# Choosing an expansion for a light neutrino mass

**Problem.** In the seesaw model, a Dirac mass $m_D$ couples a left-handed neutrino to a right-handed one. Only the right-handed field has a Majorana mass $M$ of its own. The two particles that result have masses $m_1<m_2$, with

$$m_2-m_1=M,\qquad m_1m_2=m_D^2 .$$

For the illustrative values $m_Dc^2=2$ eV and $Mc^2=3$ eV, which expansion of $m_1$ should be used, and do more terms help? The data sheet compares the exact formula with its expansions for large and small $M$.

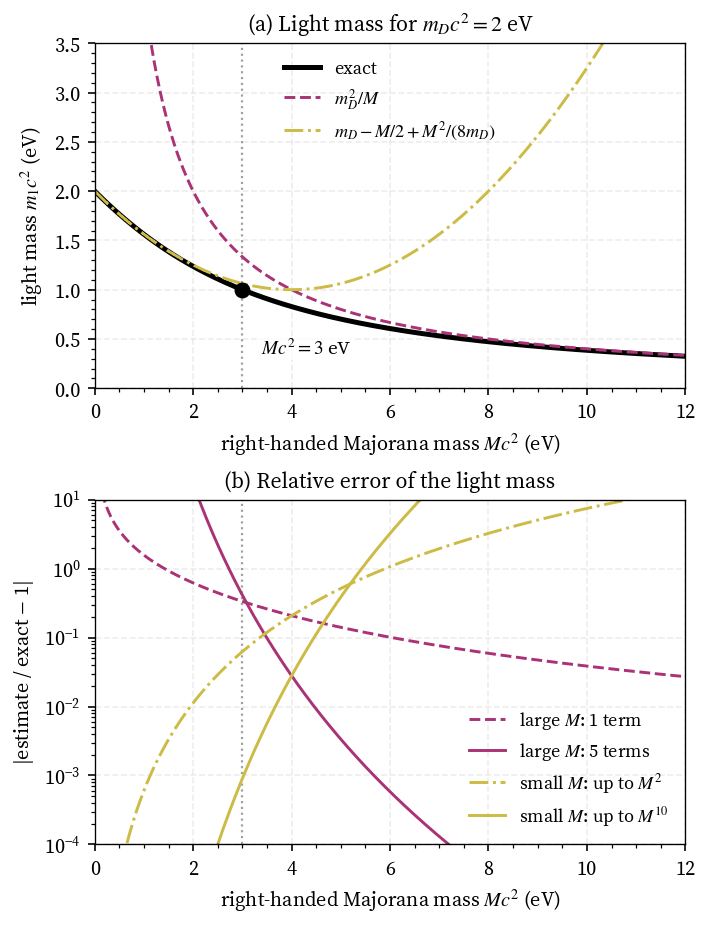

**Step 1: the exact mass.** Read $m_1c^2$ at the black dot in panel (a). Add 3 eV to get the heavy partner. The product of the two should be $2^2=4$ eV², which checks the reading.

**Step 2: one estimate from each side.** On the dotted line, the large-$M$ estimate (magenta) gives $4/3\approx1.33$ eV. The small-$M$ estimate (yellow) gives

$$2-\frac32+\frac{9}{16}\approx1.06\ \text{eV}.$$

Compare both with the dot: yellow is the better choice. It starts from two equal masses $m_D$, which a small $M$ pushes apart by $M/2$ each way.

**Step 3: more terms.** Stay on the dotted line and move down to panel (b). From the dash-dotted to the solid yellow curve, the error falls from about 6% to about 0.1%. From the dashed to the solid magenta curve, it rises slightly. Four extra terms have made the large-$M$ result worse.

**Step 4: the boundary.** Find where the two solid curves cross, then where the two broken ones cross. Both crossings lie at the same $M$. To see why, write the exact result as

$$m_1=\frac{\sqrt{M^2+4m_D^2}-M}{2}.$$

Each expansion treats one term under the root as small compared with the other. They exchange roles when the two terms are equal, and your reading should satisfy that condition. Below this $M$ the large-$M$ series diverges; above it the small-$M$ series does.

The black curve passes through the boundary smoothly. The obstacle lies at imaginary mass parameters, $M=\pm2im_D$, where the root vanishes. Their distance from $M=0$ sets the range of both series.

**Step 5: a test at 3.5 eV.** This is still on the divergent side for magenta, yet the solid magenta curve now lies below the dashed one. A divergent series can improve over its first few terms before later terms spoil it. Better agreement at five terms is therefore no proof of convergence; the ratio $M/m_D$ decides.

**Answer.** At $Mc^2=3$ eV, use the small-$M$ expansion. Its further terms converge to the mass at the dot.